SOLUTION KEY: ATOMIC CORRUGATION AND TIP HEIGHT IN SCANNING TUNNELLING MICROSCOPY

QUESTION

A tip scans at constant current along [001] over a model surface with the GaAs(110) period a = 0.565 nm. The tip apex is a sphere of radius R = 0.9 nm. Where the path is lowest, the gap between surface plane and apex is d = 0.6 nm.

(a) Show how fast the lateral Fourier component G of the Fermi-level density falls with height, relative to the uniform part, when zone-centre states are present.
(b) Find the peak-to-valley corrugation Δ of the tip path.

CONVENTIONS AND MODEL

Height z is measured from the surface plane z = 0 into the vacuum, x runs along [001], and r∥ is the lateral position. The vacuum barrier is flat, with an assumed height φ = 4.5 eV above the Fermi level for both sample and tip. Bias and temperature tend to zero. With the free-electron mass m,

κ = √(2mφ)/ħ = 10.9 nm⁻¹,
G = 2π/a = 11.1 nm⁻¹.

A lateral plane wave of wave vector q decays as exp(−s(q)z), where s(q) = √(κ² + q²). Define

s₁ = √(κ² + G²/4) = 12.2 nm⁻¹,
γ = s₁ − κ = 1.34 nm⁻¹.

For part (b) the Fermi-level density comes from two states. The zone-centre state is √A exp(−κz). The zone-boundary state is √(2B) cos(Gx/2) exp(−s₁z). Hence

ρ(x,z) = A exp(−2κz) + B (1 + cos Gx) exp(−2s₁z).

The ratio b = B/A = 1 is assumed. The numbers below therefore belong to this model, not to GaAs itself.

The tip state is an s-wave about the centre of curvature r₀ of the apex: outside the tip it is C exp(−κr)/r, with r the distance from r₀ and C real.

WRONG ATTEMPT TO PART (b): THE ANSWER IN W5 IS WRONG

W1. An s-wave tip gives a current proportional to ρ(r₀), so the path at constant current is a contour of constant ρ.

W2. The tip is at height d, so the lowest point of the contour is at z = d.

W3. The lowest point lies at cos Gx = −1, where ρ = A exp(−2κd). The highest lies at cos Gx = 1 and height d + Δ. Equal densities require

A exp[−2κ(d + Δ)] + 2B exp[−2s₁(d + Δ)] = A exp(−2κd).

W4. Division by A exp[−2κ(d + Δ)] and a logarithm give

Δ = (1/2κ) ln{1 + 2b exp[−2γ(d + Δ)]}.

W5. The numerical root is Δ = 15.0 pm. (Wrong.)

THE SYMPTOM

Take a second tip of radius 0.6 nm and set its apex gap to 0.900 nm. Its centre of curvature is then at the same height as that of the first tip, because gap plus radius is 1.50 nm in both cases.

Outside the tips, the two s-waves are multiples of one function about one point. A constant multiple changes the current by the same factor at every x. With set currents that place both centres at this height at the lowest point, the two centres must trace the same path.

The formula in W4 gives 15.0 pm for the first tip and 7.45 pm for the second. It assigns two corrugations to one path, so it cannot be right.

THE FAULTY LINE

The fault is in W2. The density in W1 is taken at r₀, the centre of curvature, but W2 inserts the height of the apex. The apex lies a distance R below the centre. The correct line is

W2 (mended). The lowest point of the contour is at z = H = d + R = 1.50 nm.

The algebra of W3 and W4 stands once d is replaced by H.

MENDED DERIVATION

Step 1. Why the centre counts.

Take one sample wave χ = exp(iq·r∥ − sz), with s = s(q). On a plane z = z₁ in the gap, the Bardeen matrix element is, with the sign convention used here,

M = (ħ²/2m) ∫ d²r∥ (ψ_t ∂χ/∂z − χ ∂ψ_t/∂z).

The tip function ψ_t = C exp(−κr)/r has the lateral integral

∫ d²r∥ exp(iq·r∥) ψ_t = C (2π/s) exp(iq·r₀∥) exp[−s(H − z₁)].

It grows towards the tip, so ∂/∂z acting on it gives the factor +s. On χ the derivative gives −s. Therefore

M = (ħ²/2m) C (−2s)(2π/s) exp(iq·r₀∥) exp[−s(H − z₁)] exp(−sz₁)
  = −(2πħ²C/m) χ(r₀).

The plane height z₁ has dropped out, and the prefactor does not depend on q. The same relation thus holds for any sum of such waves: M = −(2πħ²C/m) ψ(r₀). Summing |M|² over the sample states at the Fermi level gives a current proportional to ρ(r₀), with r₀ at height H = d + R.

Step 2. Part (a), the G component.

Write each Fermi-level state j as

ψ_j = Σ_q c_j(q) exp(iq·r∥ − s(q)z),

where the q of one state differ by reciprocal vectors and the weight of the state is absorbed in c_j. With ρ = Σ_G ρ_G(z) exp(iG·r∥),

ρ_G(z) = Σ_j Σ_q c_j(q) c_j*(q − G) exp{−z[s(q) + s(q − G)]}.

Here s(q) is the length of the vector (κ, q), and s(q − G) is the length of (κ, G − q). Their sum is (2κ, G). The triangle inequality gives

s(q) + s(q − G) ≥ √(4κ² + G²) = 2s₁,

with equality at q = G/2. By the Cauchy–Schwarz inequality, the sum of |c_j(q) c_j(q − G)| is at most Σ|c_j(q)|² = ρ₀(0), taken as finite. Hence

|ρ_G(z)| ≤ ρ₀(0) exp(−2s₁z).

Step 3. Part (a), the uniform part.

The uniform part is ρ₀(z) = Σ_j Σ_q |c_j(q)|² exp[−2s(q)z]. Let zone-centre states be present in this sense: for |q| < k₀ the weight |c|² per unit area of q is at least D > 0. Since s(q) ≤ κ + q²/(2κ),

ρ₀(z) ≥ D exp(−2κz) ∫ d²q exp(−zq²/κ), taken over |q| < k₀,
      = (πκD/z) [1 − exp(−zk₀²/κ)] exp(−2κz).

Division of the two bounds gives

|ρ_G(z)|/ρ₀(z) ≤ {ρ₀(0) z / (πκD[1 − exp(−zk₀²/κ)])} exp(−2γz).

At large z the factor in braces grows in proportion to z. The relative G component thus falls at least as fast as

exp{−2z[√(κ² + G²/4) − κ]},

up to an algebraic factor. This is the answer to (a).

In the two-state model the zone-centre weight sits at q = 0 itself, so the algebraic factor is absent. There ρ_G = (B/2) exp(−2s₁z), and

ρ_G/ρ₀ = (b/2) exp(−2γz) / [1 + b exp(−2γz)].

Its large-z decay rate is 2γ, so the model attains the slowest decay that the bound allows.

Step 4. Part (b), the corrugation.

With the mended W2, the contour condition becomes

Δ = (1/2κ) ln{1 + 2b exp[−2γ(d + R + Δ)]}.

The left side rises with Δ and the right side falls, so there is one root:

Δ = 1.62 pm.

This is the answer to (b). The formula contains gap and radius through their sum alone. Both tips of the symptom test therefore receive this same value, and the contradiction is gone.

SIZE OF THE ERROR

Quantity                   Wrong, z = d       Right, z = d + R
exp(−2γz)                  0.200              0.0180
ρ_G/ρ₀ at height z         0.0834              0.00882
Corrugation Δ              15.0 pm     1.62 pm

The exponential factor is too large by

exp(2γR) = 11.2.

The corrugation is too large by a factor of 9.27, or by 13.4 pm.

The second factor is smaller than the first for two reasons. Put X = 2b exp[−2γ(z + Δ)], so that Δ = ln(1 + X)/(2κ). The wrong root Δ is the larger one, which makes the ratio of the two X values smaller than exp(2γR). The function ln(1 + X)/X falls with X, which makes the ratio of the logarithms smaller still.

For fixed κ and G, the factor exp(2γR) depends on the tip radius but not on the gap. Changing the gap at fixed R therefore leaves the error in the exponential factor unchanged.

The corrugation Δ is plotted on a logarithmic scale against the gap d, with R = 0.9 nm, a = 0.565 nm, φ = 4.5 eV and b = 1 held fixed. Both curves fall as the gap widens, and the wrong one lies well above the right one throughout. Their ratio is somewhat smaller at small gaps, where the logarithm and the shift by Δ matter more.

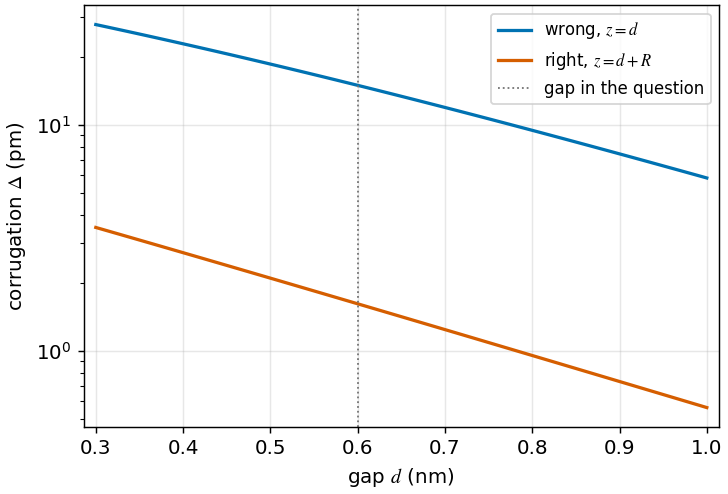

